\section*{Clausing transmission of a tube: Berman's closed formula}

\subsection*{1. Premises and conventions}

A straight circular tube has radius $a$ and length $L$. All lengths below are in units of $a$. The axial coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=x$, with
\begin{equation}
x=\frac{L}{a},\qquad q=\sqrt{x^2+4}.
\end{equation}

Premises:
\begin{itemize}
\item Molecules fly in straight lines and do not collide with each other inside the tube.
\item They enter uniformly over the inlet disk with the cosine law: the probability of a direction in $d\Omega$ at angle $\theta$ to the surface normal is $\cos\theta\,d\Omega/\pi$.
\item Each molecule that hits the wall leaves it from the same place, again with the cosine law. None is lost or created at the wall.
\item A molecule that passes either end does not return.
\end{itemize}

The transmission probability $W$ is the fraction of entering molecules that leave through the outlet. The plan: find the flight probabilities, write the integral equation for the wall, turn $W$ into a quadratic functional, and insert a linear trial function.

\subsection*{2. Flight from the inlet disk}

Let $F(u)$ be the probability that an entering molecule crosses the plane $z=u$ before it hits the wall. The cylinder is convex, so this happens if and only if its straight path meets that plane inside the unit disk.

At angle $\theta$ the lateral displacement is $\rho=u\tan\theta$. For a uniform starting point, the chance of landing inside the disk is $O(\rho)/\pi$, where $O$ is the overlap area of two unit disks with centres $\rho$ apart:
\begin{equation}
O(\rho)=2\arccos\frac{\rho}{2}-\frac{\rho}{2}\sqrt{4-\rho^2},\qquad O'(\rho)=-\sqrt{4-\rho^2},\qquad 0\le\rho\le2.
\end{equation}

The cosine law gives $\theta$ the density $2\sin\theta\cos\theta$, that is, the weight $d(\sin^2\theta)$ with $\sin^2\theta=\rho^2/(\rho^2+u^2)$. Integrate by parts. The boundary terms vanish, since $O(2)=0$ and $\sin^2\theta=0$ at $\rho=0$:
\begin{equation}
F(u)=\frac1\pi\int_0^2\sqrt{4-\rho^2}\,\frac{\rho^2}{\rho^2+u^2}\,d\rho
=1-\frac{u^2}{\pi}\int_0^2\frac{\sqrt{4-\rho^2}}{\rho^2+u^2}\,d\rho .
\end{equation}
The 1 is the area $\pi$ of a quarter disk of radius 2, divided by $\pi$. In the last integral put $\rho=2\sin\varphi$:
\begin{equation}
\int_0^{\pi/2}\frac{4\cos^2\varphi}{u^2+4\sin^2\varphi}\,d\varphi
=(u^2+4)\int_0^{\pi/2}\frac{d\varphi}{u^2+4\sin^2\varphi}-\frac{\pi}{2}.
\end{equation}
With $\tau=\tan\varphi$ the remaining integral is
\begin{equation}
\int_0^\infty\frac{d\tau}{u^2+(u^2+4)\tau^2}=\frac{\pi}{2u\sqrt{u^2+4}} .
\end{equation}
Hence
\begin{equation}
F(u)=1+\frac{u^2}{2}-\frac{u}{2}\sqrt{u^2+4},\qquad F(0)=1. \label{F}
\end{equation}
The first wall hit lies between $u$ and $u+du$ with probability $-F'(u)\,du$.

\subsection*{3. Flight from the wall}

Let $s(u)$ be the probability that a molecule leaving the wall flies directly through a cross-section at axial distance $u$ on one chosen side.

For two surface elements a distance $R$ apart, the cosine-law weight is
\begin{equation}
\cos\theta\,dA\,d\Omega=\frac{\cos\theta\cos\theta'\,dA\,dA'}{R^2},
\end{equation}
which is symmetric in the two ends. Emission from disk to ring, weighted by area, therefore equals emission from ring to disk. The disk has area $\pi$, the ring $2\pi\,du$:
\begin{equation}
\pi\,[-F'(u)]\,du=2\pi\,du\;s(u)\quad\Rightarrow\quad
s(u)=-\frac{F'(u)}{2}=\frac{u^2+2}{2\sqrt{u^2+4}}-\frac u2,\qquad s(0)=\frac12. \label{s}
\end{equation}

A molecule that passes distance $u$ but not $u+du$ hits the wall in between. The wall-to-wall density is thus
\begin{equation}
K(u)=-s'(u)=\frac12\left[1-\frac{u(u^2+6)}{(u^2+4)^{3/2}}\right]. \label{K}
\end{equation}

Both functions are positive for $u\ge0$:
\begin{equation}
(u^2+2)^2-u^2(u^2+4)=4>0,\qquad (u^2+4)^3-u^2(u^2+6)^2=12u^2+64>0 .
\end{equation}

\subsection*{4. Integral equation}

Let $w(z)$ be the probability that a molecule leaving the wall at $z$ finally exits through the outlet. Its next flight either reaches the outlet directly, or ends on the wall at $z'$, or leaves through the inlet. So
\begin{equation}
w(z)=s(x-z)+\int_0^xK(|z-z'|)\,w(z')\,dz'. \label{w}
\end{equation}
The same split for an entering molecule gives
\begin{equation}
W=F(x)+\int_0^x[-F'(z)]\,w(z)\,dz=F(x)+2\int_0^xs(z)\,w(z)\,dz. \label{W0}
\end{equation}

Write $\langle f,h\rangle=\int_0^xf h\,dz$ and define the operator
\begin{equation}
(Ah)(z)=h(z)-\int_0^xK(|z-z'|)\,h(z')\,dz' .
\end{equation}
It is symmetric. Since $K=-s'$ and $s(0)=1/2$,
\begin{equation}
1-\int_0^xK(|z-z'|)\,dz'=s(z)+s(x-z)\equiv\sigma(z)>0. \label{sigma}
\end{equation}
For finite $x$ the continuous function $\sigma$ has a positive minimum. The integral operator then has norm below 1 by the Schur test for a symmetric positive kernel, so $A$ has an inverse and $w$ is unique.

\subsection*{5. A quadratic form for $W$}

Split off the mean value: $w=\frac12+g$. By \eqref{sigma}, $A\frac12=\frac12\sigma$. Equation \eqref{w}, which reads $Aw=s(x-z)$, becomes
\begin{equation}
Ag=d,\qquad d(z)=\frac{s(x-z)-s(z)}{2}.
\end{equation}
The function $d$ is odd under $z\to x-z$, and $A$ commutes with this reflection. Hence $g$ is odd too.

Insert $w$ in \eqref{W0}. First, $\int_0^xs\,dz=\frac12[1-F(x)]$ by \eqref{s}. Second, $s=\frac12\sigma-d$, and the even part $\frac12\sigma$ is orthogonal to $g$. Therefore
\begin{equation}
W=\frac{1+F(x)}{2}-2\langle d,g\rangle. \label{Wg}
\end{equation}

\subsection*{6. Variational bound}

Use $hh'=\frac12[h^2+h'^2-(h-h')^2]$ with $h'=h(z')$, and then \eqref{sigma}:
\begin{equation}
\langle h,Ah\rangle=\int_0^x\sigma h^2\,dz+\frac12\int_0^x\!\!\int_0^xK(|z-z'|)\,[h(z)-h(z')]^2\,dz\,dz'. \label{pos}
\end{equation}
This is positive unless $h=0$ almost everywhere. Apply it to $g-h$ and use $Ag=d$:
\begin{equation}
0\le\langle g-h,A(g-h)\rangle=\langle d,g\rangle-2\langle d,h\rangle+\langle h,Ah\rangle .
\end{equation}
So $\langle d,g\rangle\ge2\langle d,h\rangle-\langle h,Ah\rangle$ for every square-integrable $h$.

Take the linear trial function $h=ct$ with $t=z-x/2$, that is, $w\approx\frac12+c\,(z-x/2)$. Put
\begin{equation}
B=\langle d,t\rangle,\qquad D=\langle t,At\rangle>0 .
\end{equation}
The bound $2cB-c^2D$ is largest at $c=B/D$, where it equals $B^2/D$. With \eqref{Wg},
\begin{equation}
W\le W_B=\frac{1+F(x)}{2}-\frac{2B^2}{D}. \label{bound}
\end{equation}

\subsection*{7. The numerator integral}

Since $t$ is odd, $\langle d,t\rangle=-\langle s,t\rangle$. Use $s=-F'/2$ and integrate by parts:
\begin{equation}
B=\frac12\int_0^xF'(z)\left(z-\frac x2\right)dz
=\frac{x[1+F(x)]}{4}-\frac12\int_0^xF\,dz .
\end{equation}
From \eqref{F},
\begin{equation}
\int_0^xF\,dz=x+\frac{x^3}{6}-\frac{q^3-8}{6}.
\end{equation}
Insert this and $F(x)$. The terms linear in $x$ cancel:
\begin{equation}
B=\frac{x^3}{8}-\frac{x^2q}{8}-\frac{x^3}{12}+\frac{q^3-8}{12}.
\end{equation}
With $q^3=(x^2+4)q$,
\begin{equation}
B=\frac{N}{24},\qquad N=(8-x^2)q+x^3-16. \label{B}
\end{equation}

\subsection*{8. The denominator integral}

Put $h=t$ in \eqref{pos}. By reflection symmetry the first term is
\begin{equation}
\int_0^x\sigma t^2\,dz=2\int_0^xs(u)\left(u-\frac x2\right)^2du
=\int_0^xs(u)\left(2u^2-2xu+\frac{x^2}{2}\right)du .
\end{equation}
In the second term, ordered pairs with separation between $u$ and $u+du$ have measure $2(x-u)\,du$. With $K=-s'$ and an integration by parts whose boundary terms vanish,
\begin{equation}
\int_0^x(x-u)u^2K(u)\,du=\int_0^xs(u)\,(2xu-3u^2)\,du .
\end{equation}
The sum is
\begin{equation}
D=\int_0^xs(u)\left(\frac{x^2}{2}-u^2\right)du
=\frac{x^2[1+F(x)]}{4}-\int_0^xuF(u)\,du, \label{D1}
\end{equation}
where the last step uses $s=-F'/2$ and parts once more. The integral of $uF$ needs
\begin{equation}
\int_0^xu^2\sqrt{u^2+4}\,du=\frac{x(x^2+2)q}{4}-2\ln\frac{x+q}{2},
\end{equation}
which is confirmed by differentiation and vanishes at $x=0$. Thus
\begin{equation}
\int_0^xuF\,du=\frac{x^2}{2}+\frac{x^4}{8}-\frac{x(x^2+2)q}{8}+\ln\frac{x+q}{2}.
\end{equation}
The first term of \eqref{D1} is $x^2/2+x^4/8-x^3q/8$. All powers cancel except one:
\begin{equation}
D=\frac{xq}{4}-\ln\frac{x+q}{2}. \label{D}
\end{equation}

\subsection*{9. Result}

From \eqref{B} and \eqref{D}, $2B^2/D=N^2/(288D)$. From \eqref{F}, $\frac12[1+F(x)]=1+x^2/4-xq/4$. Equation \eqref{bound} becomes
\begin{equation}
\boxed{W_B=1+\frac{x^2}{4}-\frac{xq}{4}-\frac{\left[(8-x^2)q+x^3-16\right]^2}{72\,xq-288\ln\dfrac{x+q}{2}}} \label{WB}
\end{equation}
It holds for finite $x>0$ under the premises of Section 1, and it is an upper bound on $W$.

The variational step, which subtracts $2B^2/D$ from $\frac12[1+F(x)]$ in \eqref{bound}, is plotted against $x=L/a$, together with the probability $F(x)$ of direct flight through the tube. Without the subtracted term the bound levels off near 1/2 for long tubes, whereas $W_B$ keeps falling, though more slowly than $F(x)$.

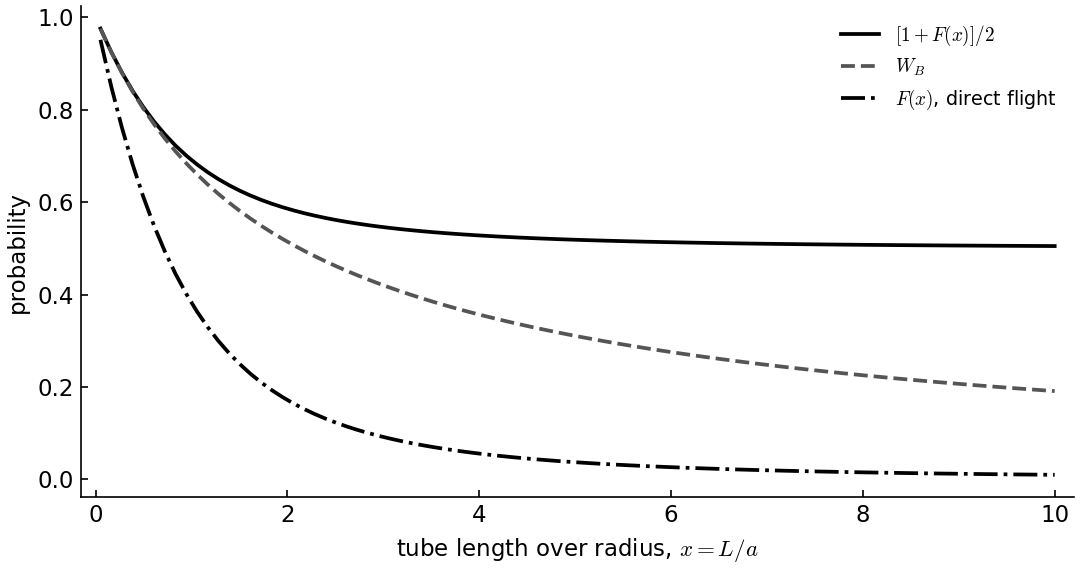

\emph{Short tube.} Numerator and denominator of the last term both vanish as $x\to0$. Expand:
\begin{equation}
q=2+\frac{x^2}{4}+O(x^4),\qquad \ln\frac{x+q}{2}=\frac x2-\frac{x^3}{48}+O(x^5).
\end{equation}
Then $N=x^3+O(x^4)$ and $D=x^3/12+O(x^5)$, so the last term of \eqref{WB} is $-x^3/24+O(x^4)$. Adding $-x^3/16$ from $-xq/4$ gives
\begin{equation}
W_B=1-\frac x2+\frac{x^2}{4}-\frac{5x^3}{48}+O(x^4).
\end{equation}
The limit is $W_B\to1$, an open aperture.

\subsection*{10. Illustration: Ga vapour in an effusion-cell neck}

Model: a neck with $a=$ 5~mm and $L=$ 5~mm, so $x=1$. The cell holds monatomic Ga vapour, atomic mass 69.723~amu, as an ideal gas in equilibrium at 1200~K, with an assumed pressure of 0.1~Pa. The neck wall re-emits every atom, and the space beyond the outlet is empty.

\emph{Collision-free premise.} For hard spheres of assumed diameter $\delta=$ 0.4~nm, the mean free path in the cell is
\begin{equation}
\lambda=\frac{k_BT}{\sqrt2\,\pi\delta^2p}.
\end{equation}
This gives 233~mm, more than ten neck lengths. Collisions in the neck are left out on this basis.

\emph{Transmission.} At $x=1$:
\begin{itemize}
\item first part, $\frac12[1+F(1)]$: 0.69098;
\item variational term, $2B^2/D$: 0.01900;
\item result, $W_B$: 0.6720.
\end{itemize}

\emph{Check.} Divide the wall into 40 equal cells, replace the integrals in \eqref{w} and \eqref{W0} by midpoint sums, and solve the linear system. This gives $W=$ 0.6720. It differs from $W_B$ by less than one part in a thousand.

\emph{Flow.} The Hertz--Knudsen law gives the rate at which atoms enter the neck; the transmitted rate follows:
\begin{equation}
J_0=\frac{p\,\pi a^2}{\sqrt{2\pi mk_BT}},\qquad J=W_BJ_0 .
\end{equation}
Here $a$ is the radius as a length and $m$ the atomic mass. The entering rate is 7.15 × 10¹⁶~s$^{-1}$ and the transmitted rate is 4.81 × 10¹⁶~s$^{-1}$. The rates belong to the model, since they rest on the assumed pressure; $W_B$ depends on $L/a$ alone.